Drude coefficient of ellipticity of a graded interface

Conventions. Medium 1 (relative permittivity ε₁) fills z < 0 and medium 2 (ε₂ ≠ ε₁) fills z > d. In the transition layer 0 < z < d the permittivity is ε(z). All permittivities are real, positive, isotropic and local, and all media are nonmagnetic. Light of angular frequency ω and vacuum wavelength λ arrives from medium 1. Fields vary as exp(iKx − iωt), and k₀ = ω/c = 2π/λ. The normal components of the wave vectors are q₁ = √(k₀²ε₁ − K²) and q₂ = √(k₀²ε₂ − K²). "First order" means first order in k₀d, with the shape of the profile, as a function of z/d, held fixed.

The amplitude r_s is the ratio of reflected to incident electric field for s polarisation, taken at z = 0. For p polarisation, r_H is the same ratio for the magnetic field, and r_p = −r_H. This sign makes r_p = r_s at normal incidence. The coefficient of ellipticity is ρ̄ = Im(r_p/r_s) at the Brewster angle θ_B of the sharp interface, where tan θ_B = √(ε₂/ε₁). The time factor exp(+iωt) would replace each amplitude by its complex conjugate and so reverse the sign of ρ̄.

PROBLEM 1. Crossing the layer in p polarisation

Let H(z) be the magnetic field along y, and let G = H′/ε, where the prime means d/dz. Find how H and G change across the layer, to first order.

Solution. The Maxwell equation curl H = −iωε₀εE gives the electric components

E_x = −iG/(ωε₀),  E_z = −KH/(ωε₀ε).

The y component of curl E = iωμ₀H is ∂E_x/∂z − ∂E_z/∂x = iωμ₀H. Inserting the components and using ω²ε₀μ₀ = k₀² gives the pair

H′ = εG,  G′ = (K²/ε − k₀²)H.  (1)

Both H and G are continuous, because they are proportional to the tangential fields. Across the layer they change by amounts of first order. On the right of (1) they may therefore be replaced by their values at z = 0, which leaves an error of second order. Integration gives

H(d) = H(0) + A G(0),  G(d) = G(0) + C H(0),  (2)

with

A = ∫ε dz,  B = ∫dz/ε,  C = K²B − k₀²d,

where the integrals run from 0 to d. The permittivity enters through A, and its reciprocal enters through B. The first belongs to the tangential electric field and the second to the normal one.

PROBLEM 2. The reflected p wave

Find r_H from (2).

Solution. In medium 1, H = exp(iq₁z) + r_H exp(−iq₁z). Write Y₁ = q₁/ε₁ and Y₂ = q₂/ε₂. At z = 0,

H(0) = 1 + r_H,  G(0) = iY₁(1 − r_H).

Medium 2 holds a single outgoing wave, so G(d) = iY₂H(d). Inserting (2) yields

iY₂[1 + r_H + iY₁A(1 − r_H)] = iY₁(1 − r_H) + C(1 + r_H).

Collecting the terms in r_H and dividing by i gives

r_H = [Y₁ − Y₂ − i(Y₁Y₂A + C)] / [Y₁ + Y₂ − i(Y₁Y₂A − C)].  (3)

For d = 0 both A and C vanish, and (3) becomes the Fresnel amplitude (Y₁ − Y₂)/(Y₁ + Y₂) of the sharp interface.

PROBLEM 3. The p amplitude at the Brewster angle

Evaluate (3) at the angle where the sharp interface reflects no p wave.

Solution. The sharp interface reflects no p wave when Y₁ = Y₂, that is, when

(k₀²ε₁ − K²)/ε₁² = (k₀²ε₂ − K²)/ε₂².

Since ε₁ ≠ ε₂, this gives

K² = k₀²ε₁ε₂/(ε₁ + ε₂).  (4)

With K = k₀√ε₁ sin θ it follows that sin²θ = ε₂/(ε₁ + ε₂), which is tan θ_B = √(ε₂/ε₁). Inserting (4) into the normal components gives

q₁ = k₀ε₁/√(ε₁ + ε₂),  q₂ = k₀ε₂/√(ε₁ + ε₂),  (5)

so the common value of Y₁ and Y₂ is Y = k₀/√(ε₁ + ε₂).

The numerator of (3) is now of first order, and the denominator may be replaced by 2Y. Hence r_H = −i(Y²A + C)/(2Y). The bracket combines into one integral:

Y²A + C = [k₀²/(ε₁ + ε₂)] ∫[ε + ε₁ε₂/ε − ε₁ − ε₂] dz.

The integrand factorises, which suggests the definition

η = ∫ (ε − ε₁)(ε − ε₂)/ε dz.  (6)

With r_p = −r_H the result is

r_p = ik₀η / [2√(ε₁ + ε₂)].  (7)

To first order the p amplitude is purely imaginary: the light reflected by the layer is a quarter period out of phase with a real amplitude.

PROBLEM 4. The Drude formula

Find r_s at the same angle, and from it ρ̄.

Solution. In s polarisation the electric field E along y obeys E″ = (K² − k₀²ε)E, and E and E′ are continuous. Across the layer both change by first-order amounts. Therefore r_s equals its sharp-interface value plus a first-order correction. Since r_p is itself of first order, that correction would alter r_p/r_s in second order, and the sharp-interface value suffices. From (5),

r_s = (q₁ − q₂)/(q₁ + q₂) = (ε₁ − ε₂)/(ε₁ + ε₂).  (8)

Dividing (7) by (8) and using k₀ = 2π/λ gives

ρ̄ = (π/λ) · η · √(ε₁ + ε₂)/(ε₁ − ε₂).  (9)

The sign of ρ̄ can be read from (6). If ε(z) lies between ε₁ and ε₂ throughout the layer, the integrand is negative or zero. For light arriving from the medium of lower permittivity, ε₁ − ε₂ is negative as well, so ρ̄ is positive or zero. A layer whose permittivity exceeds both ε₁ and ε₂ gives η > 0 and, for the same direction of incidence, a negative ρ̄.

PROBLEM 5. Independence of the dividing plane

Replace the graded profile by a sharp step at z = a, with 0 ≤ a ≤ d, and call the step profile ε_a(z). The layer is then described by two excess quantities,

P(a) = ∫(ε − ε_a) dz,  S(a) = ∫(1/ε − 1/ε_a) dz.

Show that each depends on a, while η does not.

Solution. The step has permittivity ε₁ over a length a and ε₂ over a length d − a. Therefore

P(a) = A − ε₁a − ε₂(d − a),
S(a) = B − a/ε₁ − (d − a)/ε₂.

Their derivatives are dP/da = ε₂ − ε₁ and dS/da = 1/ε₂ − 1/ε₁. Multiplying the second by ε₁ε₂ gives ε₁ − ε₂, which cancels the first. The combination

P(a) + ε₁ε₂S(a) = A + ε₁ε₂B − (ε₁ + ε₂)d = η  (10)

is thus free of a.

Two further choices drop out. Widening the interval of integration into either bulk medium adds nothing to (6), because one factor of the integrand vanishes there. Moving the plane at which the phases are taken by a distance b within medium 1 multiplies r_s and r_p by the same factor, exp(2iq₁b) or its inverse, and leaves their ratio unchanged.

PROBLEM 6. A leached surface layer on polished silicate glass

A model photomask plate of polished silicate glass carries a leached surface layer. It is lit from the air side at λ = 633 nm. The assumed permittivities are ε₁ = 1 for the air and ε₂ = 2.25 for the unleached glass. At the outer surface the permittivity jumps from ε₁ to an assumed value ε_s = 1.8. From there it rises linearly to ε₂ over an assumed depth d = 10 nm. Find η and ρ̄.

Solution. The profile is ε(z) = ε_s + (ε₂ − ε_s)z/d. Its mean is (ε_s + ε₂)/2, and the mean of 1/ε is ln(ε₂/ε_s)/(ε₂ − ε_s). The expanded integrand of Problem 3 then gives η = g d, with

g = (ε_s − ε₂)/2 − ε₁ + ε₁ε₂ ln(ε₂/ε_s)/(ε₂ − ε_s).  (11)

The jump at the outer surface needs no separate term, since it has no thickness and the integrand is finite on both sides. The numbers of the model are:

Brewster angle: θ_B = 56.3°
Expansion parameter: k₀d = 0.0993
Shape factor: g = −0.109
Layer integral: η = −1.09 nm
Coefficient of ellipticity: ρ̄ = 0.00782

The signs agree with Problem 4: the permittivity of the leached layer lies between those of air and glass, so η is negative and ρ̄ is positive.

PROBLEM 7. What one reading says about the depth

Suppose that a second plate, with the same ε₁ and ε₂ and at the same wavelength, gives the reading ρ̄ = 0.006. Find the layer thickness (a) for the linear profile of Problem 6 with the same ε_s, and (b) for a uniform layer of permittivity ε_s. Then find (c) the smallest thickness that any profile with values between ε₁ and ε₂ can have.

Solution. Solving (9) for the layer integral gives

η = ρ̄λ(ε₁ − ε₂)/[π√(ε₁ + ε₂)] = −0.838 nm.

(a) For the linear profile, d = η/g = 7.67 nm.

(b) For the uniform layer the integrand of (6) is constant, so

d = ηε_s/[(ε_s − ε₁)(ε_s − ε₂)] = 4.19 nm.

(c) The integrand is ε + ε₁ε₂/ε − ε₁ − ε₂. By the inequality of arithmetic and geometric means, ε + ε₁ε₂/ε ≥ 2√(ε₁ε₂), with equality at ε = √(ε₁ε₂). The integrand is therefore never below −(√ε₂ − √ε₁)². Since it is also never positive for the profiles admitted here, |η| ≤ d(√ε₂ − √ε₁)², or

d ≥ |η|/(√ε₂ − √ε₁)² = 3.35 nm.  (12)

A uniform layer with ε = √(ε₁ε₂) attains this bound.

The depth in (a) is 1.83 times the thickness in (b), and this ratio does not depend on the reading, because η cancels from it. All three layers have the same η and hence, to first order, the same ρ̄. A single reading at the Brewster angle thus fixes the integral η. It yields a thickness once the shape and the surface permittivity of the profile are specified, and without them it yields the lower bound (12).

The linear profile and the uniform layer are compared in the figure by the thickness each needs to give the reading ρ̄ = 0.006, plotted against ε_s with ε₁ = 1, ε₂ = 2.25 and λ = 633 nm held fixed. The curve of the uniform layer touches the lower bound (12) at ε_s = √(ε₁ε₂) = 1.5, while that of the linear profile stays above it. Towards the permittivity of the glass both thicknesses rise steeply, so there the inferred value depends strongly on the assumed ε_s.

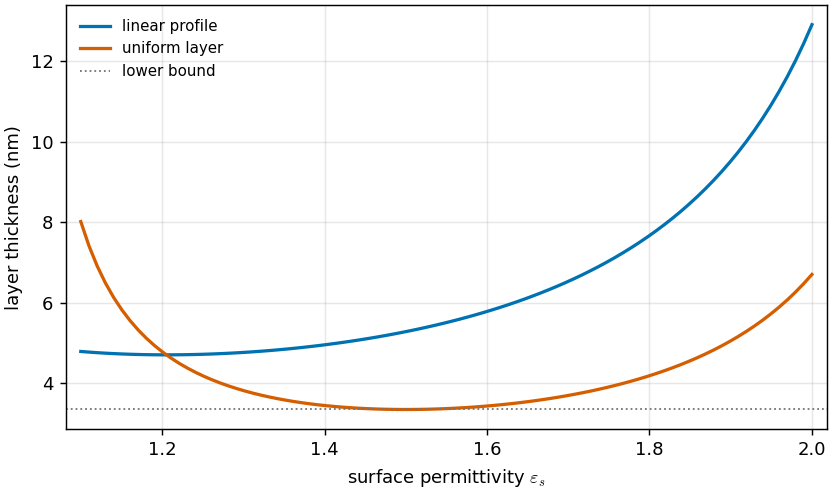

